Problem

A model of the etch gas hexafluorobutadiene (C₄F₆) is assumed to have four real orthonormal orbitals: 1 and 2 (index i) are doubly occupied, 3 and 4 (index a) are virtual. For one spin the reference determinant is |Φ⟩ = c₁†c₂†|0⟩, where |0⟩ is the vacuum. A second determinant is

|Φ′⟩ = exp(−k)|Φ⟩, k = Σ κ_pq c_p†c_q, κ† = −κ.

Both spins undergo the same rotation. The only nonzero blocks of κ are the unknown virtual-occupied 2 × 2 block K and the occupied-virtual block −K†.

The Thouless amplitudes are defined by |Φ′⟩ ∝ exp(T)|Φ⟩ with T = Σ t_ai c_a†c_i. These rounded values were made for the exercise:

t₃₁ = −0.436, t₃₂ = −0.133
t₄₁ = −0.244, t₄₂ = −0.562

Their errors are independent, each with standard deviation σ = 0.002, rounding included. The overlap of the two closed-shell determinants is given as 0.614.

(a) Express t through K. (b) Infer K, taking its singular values below π/2. (c) Propagate the errors to first order. (d) Check the result against the overlap.

Solution

Matrices are written row by row, occupied orbitals first, and angles are in radians. Let R(α) = [[cos α, −sin α], [sin α, cos α]], J = [[0, −1], [1, 0]] and Z = diag(1, −1), so that R(α) = exp(αJ).

(a) Closed form

The anticommutation relations give [k, c_p†] = Σ_q c_q† κ_qp. Each further commutator supplies another factor κ, so the Baker–Campbell–Hausdorff series sums to

exp(−k) c_p† exp(k) = Σ_q c_q† [exp(−κ)]_qp.

Insert the singular value decomposition K = UθV†, with unitary U, V and θ = diag(θ₁, θ₂). With W = diag(V, U), κ = W [[0, −θ], [θ, 0]] W†. The middle factor separates into two plane generators θ₁J and θ₂J, whence

exp(−κ) = [[V cos θ V†, V sin θ U†], [−U sin θ V†, U cos θ U†]].

Since k|0⟩ = 0, the first two columns are the occupied orbitals of |Φ′⟩. Their blocks are A = V cos θ V† and B = −U sin θ V†.

For θ₁, θ₂ < π/2, A is invertible. Mixing these orbitals with A⁻¹ turns their creators into c_i† + Σ_a c_a†(BA⁻¹)_ai and extracts the factor det A from the determinant. Because exp(T) c_i† exp(−T) = c_i† + Σ_a c_a† t_ai and T|0⟩ = 0,

|Φ′⟩ = cos θ₁ cos θ₂ exp(T)|Φ⟩, t = BA⁻¹ = −U tan θ V†. (1)

(b) Inversion

By (1), M = −t has the singular values s_n = tan θ_n (n = 1, 2) and the same singular vectors as K. For the real data put U = R(φ), V = R(χ) and s = diag(s₁, s₂). Then

M = UsVᵀ = Q R(φ − χ) + P R(φ + χ)Z,

where Q = (s₁ + s₂)/2 and P = (s₁ − s₂)/2. Comparing elements gives

Q cos(φ − χ) = (M₃₁ + M₄₂)/2
Q sin(φ − χ) = (M₄₁ − M₃₂)/2
P cos(φ + χ) = (M₃₁ − M₄₂)/2
P sin(φ + χ) = (M₄₁ + M₃₂)/2.

The data yield Q = 0.5021, P = 0.1987, φ = 1.002 and χ = 0.891. Thus s₁ = 0.7008 and s₂ = 0.3033, both positive. The prescribed range selects θ_n = arctan s_n:

θ₁ = 0.6113, θ₂ = 0.2945.

The elements of K = UθVᵀ are listed with their errors below.

(c) Errors

Define X = Uᵀ δM V and Y = Uᵀ δK V. The map from δM to X is orthogonal, so the four elements of X are uncorrelated, each with standard deviation σ. Differentiating M = UsVᵀ gives X = δs + δφ Js − δχ sJ, that is,

X_nn = δs_n
X₂₁ + X₁₂ = (s₁ − s₂)(δφ + δχ)
X₂₁ − X₁₂ = (s₁ + s₂)(δφ − δχ). (2)

The same relations hold for Y with θ in place of s. Eliminating the variations, with δθ_n = cos²θ_n δs_n, leaves

Y_nn = cos²θ_n X_nn
Y₂₁ + Y₁₂ = γ₋(X₂₁ + X₁₂), γ₋ = (θ₁ − θ₂)/(s₁ − s₂)
Y₂₁ − Y₁₂ = γ₊(X₂₁ − X₁₂), γ₊ = (θ₁ + θ₂)/(s₁ + s₂).

The four gains are 0.671, 0.916, 0.797 and 0.902, in this order. Each is a derivative or difference quotient of arctan and so lies between 0 and 1. Hence ‖δK‖ ≤ ‖δt‖ in the Frobenius norm.

The diagonal relations give σ(θ_n) = σ cos²θ_n, so σ(θ₁) = 0.0013 and σ(θ₂) = 0.0018. The combinations X₂₁ ± X₁₂ are uncorrelated with variance 2σ², so (2) gives

σ(φ) = σ(χ) = (σ/√2) √[(s₁ − s₂)⁻² + (s₁ + s₂)⁻²] = 0.0038.

Transforming back with δK = UYVᵀ,

σ²(K_ai) = σ²[cos⁴θ₁ (U_a1 V_i1)² + cos⁴θ₂ (U_a2 V_i2)² + ½γ₋²(U_a2 V_i1 + U_a1 V_i2)² + ½γ₊²(U_a2 V_i1 − U_a1 V_i2)²].

The rotation parameters of the model are therefore

K₃₁ = 0.3999 ± 0.0017
K₃₂ = 0.1002 ± 0.0017
K₄₁ = 0.2003 ± 0.0017
K₄₂ = 0.5003 ± 0.0015.

As s₂ approaches s₁, the first-order errors of φ and χ diverge, whereas γ₋ tends to cos²θ₁ and the errors of K stay bounded by σ.

The singular value s₂ is varied in the plot of these errors, with s₁ = 0.7008, φ = 1.002, χ = 0.891 and σ = 0.002 held fixed. The error of φ and χ already exceeds σ at the inferred s₂ = 0.3033 and rises steeply toward s₁, while the errors of K₃₁ and K₄₂ change little and remain below σ throughout.

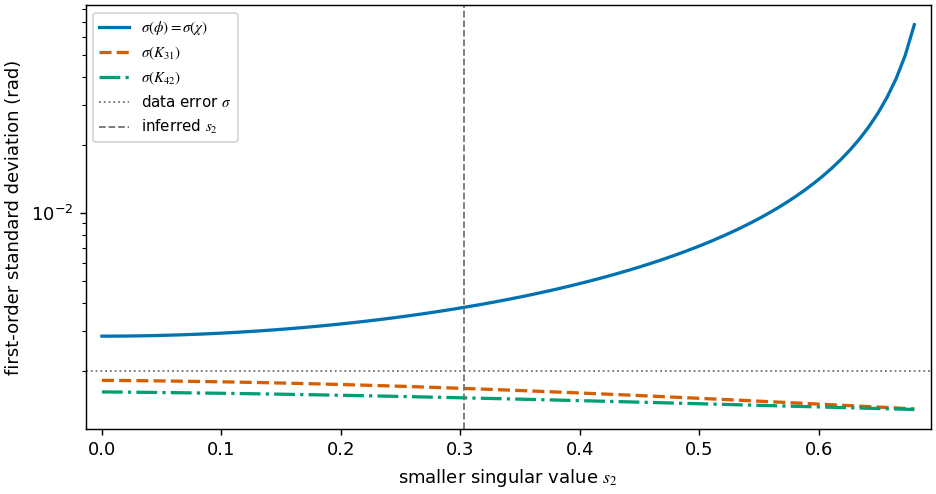

(d) Overlap

Since ⟨Φ|exp(T)|Φ⟩ = 1, equation (1) gives the overlap cos θ₁ cos θ₂ for each spin, and S = cos²θ₁ cos²θ₂ for the closed shell. From δS/S = −2 Σ tan θ_n δθ_n,

σ(S) = Sσ √(sin²2θ₁ + sin²2θ₂).

The inferred angles predict S = 0.6141 ± 0.0013, which agrees with the given 0.614 within one standard deviation.